# Limits of the reciprocal loading law: chlorine atoms on germanium

## Balance

I take a well-mixed chamber of volume $V$. Chlorine atoms of mass $m$ are generated at a load-independent rate $G$, pumped at speed $S$, and not lost in the gas. They are Maxwellian at temperature $T$, with mean speed $v=\sqrt{8k_BT/\pi m}$, so a density $n$ sends a flux $nv/4$ onto a surface.

I assume constant loss probabilities per impact: $g_w\ll1$ on the quartz area $A_w$ and $g\ll1$ on the exposed germanium area $A$. The floor carrying the germanium is otherwise inert, so $A_w$ stays fixed. Then

$$V\frac{dn}{dt}=G-Kn,\qquad K=K_0+\frac{gvA}{4},\qquad K_0=S+\frac{g_wvA_w}{4}.$$

With an assumed constant yield of $Y$ germanium atoms per chlorine atom lost on the wafer, the etch rate in atoms per area and time is $R=Ygnv/4$. The steady state $n=G/K$ gives

$$\frac1R=\frac1{R_0}\left(1+\frac{A}{A_*}\right),\qquad R_0=\frac{YgvG}{4K_0},\qquad A_*=\frac{4K_0}{gv}.$$

Slope over intercept is $1/A_*$: the wafer loss **per unit area** relative to all other losses.

## Dimensionless groups

The six quantities $n,G,S,v,A,A_w$ involve length and time, so they form four groups: $nS/G$, $vA/S$, $vA_w/S$ and $G\sqrt A/v$. Linearity, $n\propto G$, removes the last. Each probability multiplies its own area, leaving

$$\frac{nS}{G}=\frac1{(1+w)(1+x)},\qquad x=\frac{A}{A_*},\qquad w=\frac{g_wvA_w}{4S}.$$

I place each crossover where the two leading asymptotes meet.

## Load

Expanding $R=R_0/(1+x)$,

$$R=R_0\left[1-x+O(x^2)\right]\quad(x\ll1),$$

$$R=\frac{YG}{A}\left[1-\frac1x+O(x^{-2})\right]\quad(x\gg1).$$

A small load etches in proportion to $g$. A large load shares out the supply, and $g$ drops from the leading term. At the crossover, $x=1$, the wafer consumes half the atoms. Across both regimes,

$$\frac{\partial\ln R}{\partial\ln A}=-\frac{x}{1+x},\qquad \frac{\partial\ln R}{\partial\ln g}=\frac1{1+x}.$$

## Wall against pump

Two forms of $A_*$ display the leading term and its correction for small and large $w$ respectively:

$$A_*=\frac{4S}{gv}(1+w)=\frac{g_wA_w}{g}\left(1+\frac1w\right).$$

The crossover is $w=1$. At fixed $S$ and probabilities, $\partial\ln A_*/\partial\ln T=-1/[2(1+w)]$, so $A_*$ scales as $T^{-1/2}$ when the pump dominates and becomes independent of temperature when the wall does. The sensitivity to the wall is

$$\frac{\partial\ln R}{\partial\ln g_w}=-\frac{w}{(1+w)(1+x)},$$

which a heavy load suppresses.

## Pulse length

The volume enters through the relaxation time $\tau=V/K$. I switch the source on for a time $t_p=s\tau$, starting from $n=0$. The density rises as $(G/K)(1-e^{-t/\tau})$ and afterwards decays exponentially. The pulse and its complete tail contribute

$$\int n\,dt=\frac{G\tau}{K}\left[(s-1+e^{-s})+(1-e^{-s})\right]=\frac{Gt_p}{K}.$$

Removal per pulse therefore obeys the same reciprocal law at any $t_p$. The tail's share is $(1-e^{-s})/s$. It is $1-s/2+O(s^2)$ for short pulses and $1/s$, with relative correction $-e^{-s}$, for long ones. The crossover is $t_p=\tau$.

## Finite mixing and loss probability

To relax perfect mixing, I assume a slab of height $H$ and floor area $A_f=V/H$, with diffusivity $D$ and mean free path $\lambda=3D/v\ll H$. Generation and the background loss $K_0$ are spread uniformly through the volume. The germanium covers the floor evenly in patches finer than $\lambda$, giving a mean loss probability $p=gA/A_f\ll1$. With $z$ the height above the floor,

$$Dn''-\frac{K_0}{V}n+\frac GV=0,\qquad n'(H)=0.$$

The solution is

$$n=\frac{G}{K_0}\left[1-B\cosh\frac{\phi(H-z)}{H}\right],\qquad \phi^2=\frac{K_0H^2}{DV}.$$

Eliminating $B$ in favour of the net flux to the floor, $J=Dn'(0)$, gives

$$n(0)=\frac{G-JA_f\,\phi\coth\phi}{K_0}.$$

A Maxwellian drifting towards the floor delivers, to first order in the drift, an incident flux $\Gamma=n(0)v/4+J/2$. With $J=p\Gamma$ and $R=Yg\Gamma$,

$$R=\frac{R_0}{1+Mx},\qquad M=\phi\coth\phi-\epsilon,\qquad \epsilon=\frac{p}{2x}=\frac{2K_0}{vA_f}.$$

Since $M$ does not depend on $A$, the inverse rate stays linear, with slope over intercept $M/A_*$. The limits are

$$\phi\coth\phi=1+\frac{\phi^2}{3}+O(\phi^4)\quad(\phi\ll1),$$

$$\phi\coth\phi=\phi\left[1+2e^{-2\phi}+O(e^{-4\phi})\right]\quad(\phi\gg1).$$

Beyond the crossover, $\phi=1$, the wafer competes with the losses in a layer of thickness $H/\phi$ instead of the whole chamber. The finite-probability correction $\epsilon$ is $2\lambda/H$ times the leading mixing correction $\phi^2/3$.

## Numbers for a model chamber

I take a cylinder of radius 20 cm and height 10 cm with quartz ceiling and side wall, $T=$ 300 K, $m=$ 35.45 amu and $S=$ 0.1 m³/s. I assume $G=$ 10¹⁹ s⁻¹, $g_w=$ 0.001, $g=$ 0.05, $Y=$ 0.25 and $D=$ 0.5 m²/s. The results belong to this model, not to real germanium or quartz.

These give $v=$ 423 m/s and $w=$ 0.266, so the pump removes more than the wall. They would tie at $g_w=$ 0.00376. The unloaded rate is $R_0=$ 1.04 × 10¹⁶ cm⁻² s⁻¹ and the load crossover is $A_*=$ 239 cm². For perfect mixing:

| $A$ (cm²) | $x$ | $R/R_0$ | Wafer's share of loss | $\tau$ (ms) |
|---|---|---|---|---|
| 20 | 0.0836 | 0.923 | 0.0771 | 91.6 |
| 200 | 0.836 | 0.545 | 0.455 | 54.1 |
| 1000 | 4.18 | 0.193 | 0.807 | 19.2 |

In the slab, $\lambda/H=$ 0.0354, and $p=$ 0.0398 at the largest load. I find $\phi=$ 0.449, below the crossover that $D=$ 0.101 m²/s would reach. With $\epsilon=$ 0.00476, the slope factor is $M=$ 1.062, against 1.062 from $1+\phi^2/3-\epsilon$. At the largest load the slab therefore etches 4.7% more slowly than the well-mixed chamber.

At what load does the supply begin to limit the rate, and how far does finite mixing move that point? I plot $R/R_0$ against $A$ for perfect mixing and for the slab at $D=$ 0.5 m²/s and at $D=$ 0.101 m²/s ($\phi=1$), with the other chamber parameters fixed. The well-mixed rate bends from $R_0$ towards $YG/A$, passing $R_0/2$ at $A_*=$ 239 cm², while the slab curves keep this shape with the crossover lowered to $A_*/M=$ 225 and 183 cm² respectively.

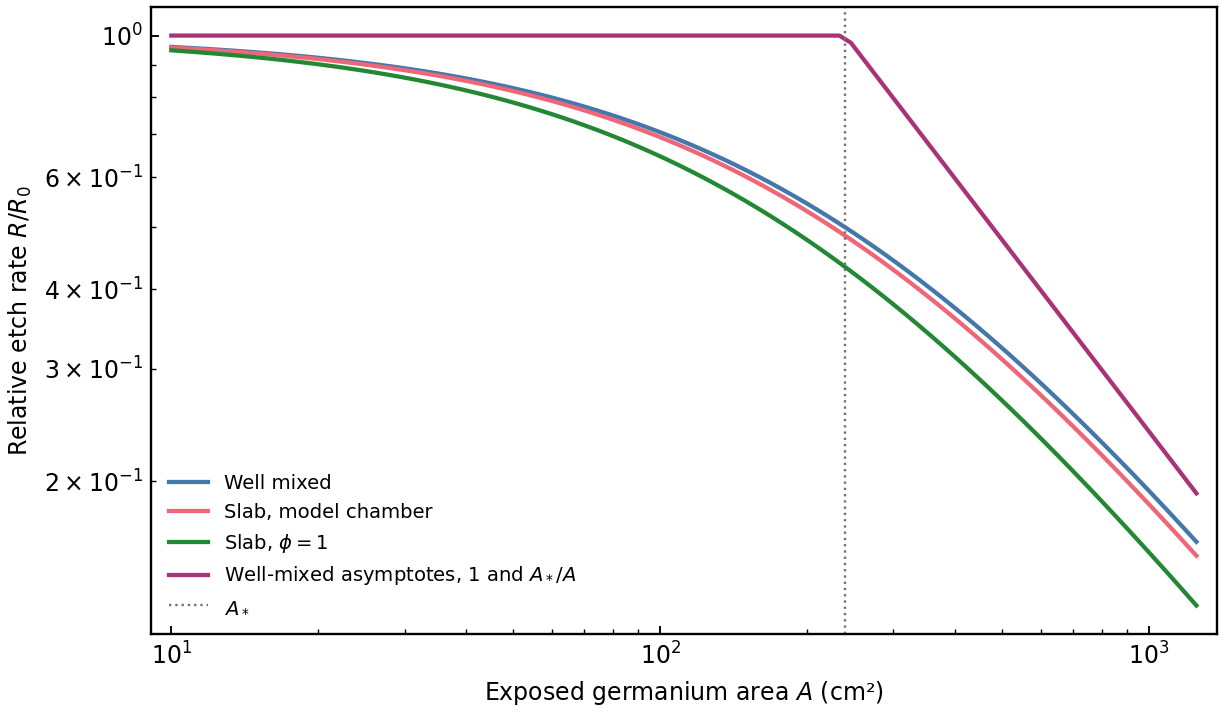

